\section*{Finite-length efficiency of a leaky suspended heater}

A heated waveguide bridge loses heat in two ways: along its length into the anchors, and sideways into its surroundings. For a bridge of length $L$ with ends held at ambient temperature, the mean temperature rise at total heater power $P$ is
\begin{equation}
\bar\theta=\frac{P}{gL}\left(1-\frac{\tanh u}{u}\right),\qquad
u=\frac{L}{2}\sqrt{\frac{g}{K}} .
\label{eq:result}
\end{equation}
Here $g$ is the side leakage per unit length and per kelvin, in W/(m\,K), and $K$ is the axial conductance times length, in W\,m/K. For a homogeneous bridge of conductivity $\kappa$ and cross-section $A$, $K=\kappa A$. When the leakage vanishes, the mean rise becomes $PL/(12K)$. This page derives both statements, turns them into a phase shift per unit power, and evaluates them for an undercut oxide bridge carrying a silicon strip.

\subsection*{Premises and conventions}

The coordinate $x$ runs along the bridge from $-L/2$ to $L/2$. The rise $\theta(x)=T(x)-T_0$ is measured from the ambient temperature $T_0$. The derivation uses the following premises.
\begin{enumerate}
\item The state is steady.
\item The temperature is uniform over each cross-section, so $\theta$ depends on $x$ alone.
\item Every layer runs the full length with constant cross-section $A_i$ and constant conductivity $\kappa_i$.
\item The heater releases the power $P$ evenly between the anchors, that is, $P/L$ per unit length.
\item The bridge is fully undercut and has no solid support between the anchors. Its sides lose the heat $g\theta$ per unit length to surroundings at $T_0$, with constant $g>0$.
\item Both anchors stay at $T_0$, so $\theta(\pm L/2)=0$.
\end{enumerate}

\subsection*{Step 1: the heat balance}

Fourier's law gives the axial heat flux in layer $i$ as $-\kappa_i\,d\theta/dx$. By premise 2 all layers share the same gradient, so their heat flows add as parallel conductors. The total heat flow in the direction of increasing $x$ is
\begin{equation}
q(x)=-K\frac{d\theta}{dx},\qquad K=\sum_i\kappa_iA_i .
\label{eq:flow}
\end{equation}

Consider the slice between $x$ and $x+dx$. It receives $q(x)$ from the left and $(P/L)\,dx$ from the heater. It passes $q(x+dx)$ to the right and loses $g\theta\,dx$ through its sides. In the steady state the gains equal the losses, hence $dq/dx=P/L-g\theta$. Inserting \eqref{eq:flow} gives
\begin{equation}
K\frac{d^2\theta}{dx^2}-g\theta=-\frac{P}{L},\qquad \theta(\pm L/2)=0 .
\label{eq:ode}
\end{equation}

\subsection*{Step 2: the temperature profile}

A constant particular solution of \eqref{eq:ode} is $P/(gL)$. The homogeneous equation $K\theta''=g\theta$ has the solutions $\cosh(x/\ell)$ and $\sinh(x/\ell)$, with the decay length
\begin{equation}
\ell=\sqrt{K/g},\qquad u=\frac{L}{2\ell}.
\end{equation}
The equation and the boundary conditions are unchanged under $x\to-x$. We therefore try an even solution, $\theta=P/(gL)+C\cosh(x/\ell)$. The condition at either end requires $C=-P/(gL\cosh u)$, so
\begin{equation}
\theta(x)=\frac{P}{gL}\left[1-\frac{\cosh(x/\ell)}{\cosh u}\right].
\label{eq:profile}
\end{equation}

This solution is unique. The difference $d(x)$ of two solutions obeys $Kd''=gd$ and vanishes at both ends. Multiplying by $d$ and integrating by parts gives
\begin{equation}
-K\int_{-L/2}^{L/2}(d')^2dx=g\int_{-L/2}^{L/2}d^2dx .
\end{equation}
The left side is not positive and the right side is not negative. Both are zero, and $d=0$.

Since $\cosh(x/\ell)$ has its minimum at $x=0$, the hottest point is the centre, where
\begin{equation}
\theta(0)=\frac{P}{gL}\left(1-\frac{1}{\cosh u}\right).
\label{eq:peak}
\end{equation}

\subsection*{Step 3: the mean rise}

The integral of the hyperbolic cosine over the bridge is
\begin{equation}
\int_{-L/2}^{L/2}\cosh(x/\ell)\,dx=2\ell\sinh u .
\end{equation}
Dividing by $L\cosh u$ gives $(2\ell/L)\tanh u=\tanh(u)/u$. The mean of \eqref{eq:profile} is therefore
\begin{equation}
\bar\theta=\frac1L\int_{-L/2}^{L/2}\theta\,dx
=\frac{P}{gL}\,F(u),\qquad F(u)=1-\frac{\tanh u}{u},
\end{equation}
which is \eqref{eq:result}.

\subsection*{Step 4: where the heat goes}

The factor $F$ has a direct meaning. The total side loss is
\begin{equation}
\int_{-L/2}^{L/2}g\theta\,dx=gL\bar\theta=P\,F(u),
\end{equation}
so $F$ is the fraction of the heater power that leaves through the sides. The heat flow into the right anchor follows from \eqref{eq:flow} and \eqref{eq:profile}:
\begin{equation}
q(L/2)=\frac{PK}{gL\ell}\tanh u=\frac{P\ell}{L}\tanh u=\frac{P\tanh u}{2u}.
\end{equation}
The second equality uses $K=g\ell^2$. By symmetry the left anchor receives the same amount. The two anchors together take $P\tanh(u)/u$, and adding the side loss returns $P$.

A large $F$ is thus a statement about the route of the heat. It does not mean that leakage helps: the prefactor $P/(gL)$ also contains $g$, and Step 6 shows that the mean rise falls when $g$ grows.

\subsection*{Step 5: the leak-free limit}

At small $u$, $\tanh u=u-u^3/3+O(u^5)$, so $F(u)=u^2/3+O(u^4)$. With $u^2=(L/2)^2g/K$,
\begin{equation}
\lim_{g\to0}\bar\theta=\frac{P}{gL}\,\frac{gL^2}{12K}=\frac{PL}{12K}\equiv\bar\theta_0 .
\label{eq:noleak}
\end{equation}

The same value follows directly from \eqref{eq:ode} with $g=0$. Integrating $K\theta''=-P/L$ twice and imposing the cold ends gives a parabola,
\begin{equation}
\theta_0(x)=\frac{P}{2KL}\left(\frac{L^2}{4}-x^2\right).
\end{equation}
The mean of $x^2$ over the bridge is $L^2/12$. The bracket therefore averages to $L^2/6$, and the mean rise is $PL/(12K)$. At the centre the bracket is $(L/2)^2$, so the rise there is $3/2$ times the mean.

\subsection*{Step 6: bounds from a mode sum}

A second form of the result shows how $\bar\theta$ changes with $g$ and $K$. Take the functions $c_n(x)=\cos(n\pi x/L)$ with odd $n$, which vanish at both ends. Multiply \eqref{eq:ode} by $c_n$ and integrate over the bridge. Two integrations by parts move the derivatives onto $c_n$. The boundary terms vanish because $\theta$ and $c_n$ are zero at the ends. This gives
\begin{equation}
(g+k_n)\int_{-L/2}^{L/2}\theta c_n\,dx=\frac{P}{L}\int_{-L/2}^{L/2}c_n\,dx,
\qquad k_n=\frac{n^2\pi^2K}{L^2}.
\end{equation}
The integral on the right is $2L\sigma_n/(n\pi)$, with $\sigma_n=\sin(n\pi/2)=\pm1$.

The sine functions that vanish at both ends form a complete orthogonal set on the interval. Those even about the centre are, up to sign, the $c_n$ with odd $n$, each with squared norm $L/2$. The others are odd and have no overlap with $\theta$ or with the constant function $1$. Parseval's relation for the product of $\theta$ and $1$ then yields
\begin{equation}
\bar\theta=\frac{1}{L}\sum_{n\ \mathrm{odd}}\frac{2}{L}\,
\frac{P}{L}\,\frac{1}{g+k_n}\left(\frac{2L}{n\pi}\right)^2
=\frac{8P}{\pi^2L}\sum_{n\ \mathrm{odd}}\frac{1}{n^2(g+k_n)},
\label{eq:modes}
\end{equation}
where the sums run over positive odd $n$. Four consequences can be read off term by term.

\begin{itemize}
\item Every term falls when $g$ or $K$ grows. At fixed $P$ and $L$, more leakage or more axial conduction lowers the mean rise.
\item Factoring out $g$ and using $k_n/g=n^2\pi^2/(4u^2)$ gives
\begin{equation}
F(u)=\frac{8}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{1}{n^2\left[1+n^2\pi^2/(4u^2)\right]} .
\end{equation}
Every term grows with $u$, so $F$ increases with $u$.
\item Since $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$, $F<1$ and $\bar\theta<P/(gL)$.
\item Dropping $g$ from the denominators raises every term and gives $\bar\theta_0$, so $\bar\theta<\bar\theta_0$.
\end{itemize}

A lower bound follows as well. Because $k_n\ge k_1$, the ratio $k_n/(g+k_n)$ is at least $k_1/(g+k_1)$. Each term of \eqref{eq:modes} is therefore at least $k_1/(g+k_1)$ times its leak-free value. With $g/k_1=4u^2/\pi^2$,
\begin{equation}
\frac{\bar\theta_0}{1+4u^2/\pi^2}<\bar\theta<\bar\theta_0 .
\label{eq:bounds}
\end{equation}
The inequality on the left is strict because the terms with $n>1$ exceed their bound. Equation \eqref{eq:bounds} limits the error of the leak-free formula: it overestimates the mean rise by a relative amount smaller than $4u^2/\pi^2$.

At large $u$ the opposite simplification applies. From $1-\tanh u=2/(e^{2u}+1)$,
\begin{equation}
F(u)=1-\frac{2\ell}{L}+\frac{2}{u(e^{2u}+1)} .
\end{equation}
When the last term is dropped, the side loss is that of a bridge at the uniform rise $P/(gL)$ with one decay length removed at each end.

\subsection*{Step 7: phase shift per unit power}

Let light of vacuum wavelength $\lambda$ cross the bridge once. Three optical premises are added. The local effective index changes by $n_T\theta(x)$, with constant $n_T>0$. The optical path between the anchors keeps its length $L$. Reflections inside the bridge are left out, so the local phase contributions add. An increase in phase delay counts as positive. Then
\begin{equation}
\Delta\varphi=\frac{2\pi n_T}{\lambda}\int_{-L/2}^{L/2}\theta\,dx
=\frac{2\pi n_T}{\lambda}L\bar\theta .
\end{equation}
The phase depends on the profile through its mean alone, which is why $\bar\theta$ is the quantity to calculate. Inserting \eqref{eq:result} gives the tuning efficiency
\begin{equation}
\frac{\Delta\varphi}{P}=\frac{2\pi n_T}{\lambda g}\,F(u).
\label{eq:eff}
\end{equation}
The prefactor is the efficiency in the limit $L\to\infty$ at fixed $g$ and $K$, and $F(u)$ is the finite-length factor. Since $u$ is proportional to $L$ and $F$ increases with $u$, a longer bridge gives more phase for the same total power.

Setting $\Delta\varphi=\pi$ in \eqref{eq:eff} gives the half-wave power
\begin{equation}
P_\pi=\frac{\lambda g}{2n_TF(u)},\qquad
\lim_{g\to0}P_\pi=\frac{6\lambda K}{n_TL^2}.
\label{eq:ppi}
\end{equation}
The mean rise at this power is $\lambda/(2n_TL)$. It contains neither $g$ nor $K$: the thermal design sets the power needed to reach that rise, while the optical path sets the rise itself.

\subsection*{Numerical illustration: oxide bridge with a silicon strip}

Consider a model bridge of length 100 $\mu$m. Its rectangular outline is 8000 nm wide and 4000 nm thick. A silicon strip of 500 nm by 220 nm is embedded in the oxide, and a heater film of 2000 nm by 100 nm lies on top. Strip and film run from anchor to anchor.

The strip is assigned the compiled bulk conductivity of silicon, 130 W/(m\,K) (Ioffe Institute, temperature not stated). The remaining material parameters are assumed:
\begin{itemize}
\item oxide conductivity: 1.4 W/(m\,K);
\item heater-film conductivity: 50 W/(m\,K);
\item side leakage $g$: 0.1 W/(m\,K);
\item index slope $n_T$: 2 × 10⁻⁴ per kelvin.
\end{itemize}
The results below therefore belong to this model bridge. The wavelength is 1550 nm and the heater power is 1.0 mW.

\paragraph{Axial conduction.} The oxide area is the outline minus the strip. The products $\kappa_iA_i$, in W\,$\mu$m$^2$/(m\,K), are:

\begin{tabular}{lr}
oxide & 44.6\\
silicon strip & 14.3\\
heater film & 10\\
sum $K$ & 68.9
\end{tabular}

The strip fills 0.34 percent of the outline but supplies 20.7 percent of $K$. Using the oxide conductivity for the whole outline would miss this path.

\paragraph{Finite-length factor.} The decay length is 26.3 $\mu$m, which gives $u=$ 1.90 and $F=$ 0.498. The sides carry away 49.8 percent of the heat, and the anchors take the other 50.2 percent.

\paragraph{Temperature.} Equation \eqref{eq:result} gives a mean rise of 49.8 K, and \eqref{eq:peak} gives 70.9 K at the centre. The two limiting formulas both lie above this mean: $P/(gL)$ gives 100 K, and $PL/(12K)$ gives 121 K. The lower bound in \eqref{eq:bounds} is 48.9 K.

\paragraph{Phase.} The phase shift is 1.28$\,\pi$ at the stated heater power. From \eqref{eq:ppi}, the half-wave power is 0.779 mW, at a mean rise of 38.8 K. Setting $F=1$ would predict 0.388 mW, and the leak-free limit would predict 0.321 mW. Both are too low for this bridge, because each leaves out one of the two heat paths.

At what bridge length does the half-wave power pass from the leak-free limit to the value for $F=1$? The plot shows $P_\pi$ from \eqref{eq:ppi} against $L$, with the cross-section, the conductivities, $g=$ 0.1 W/(m\,K), $n_T$ and $\lambda$ held at the values of the model bridge. The two limits cross at $L=$ 91.0 $\mu$m, close to the length of the model bridge; much shorter bridges follow the leak-free limit, while for longer ones the full result levels off towards the value for $F=1$.

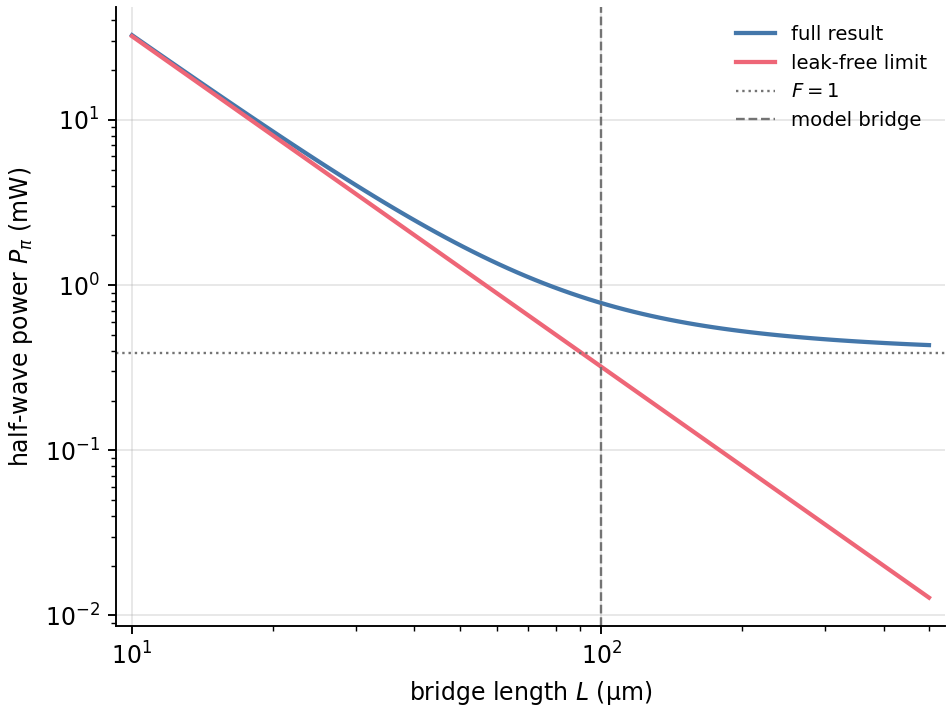

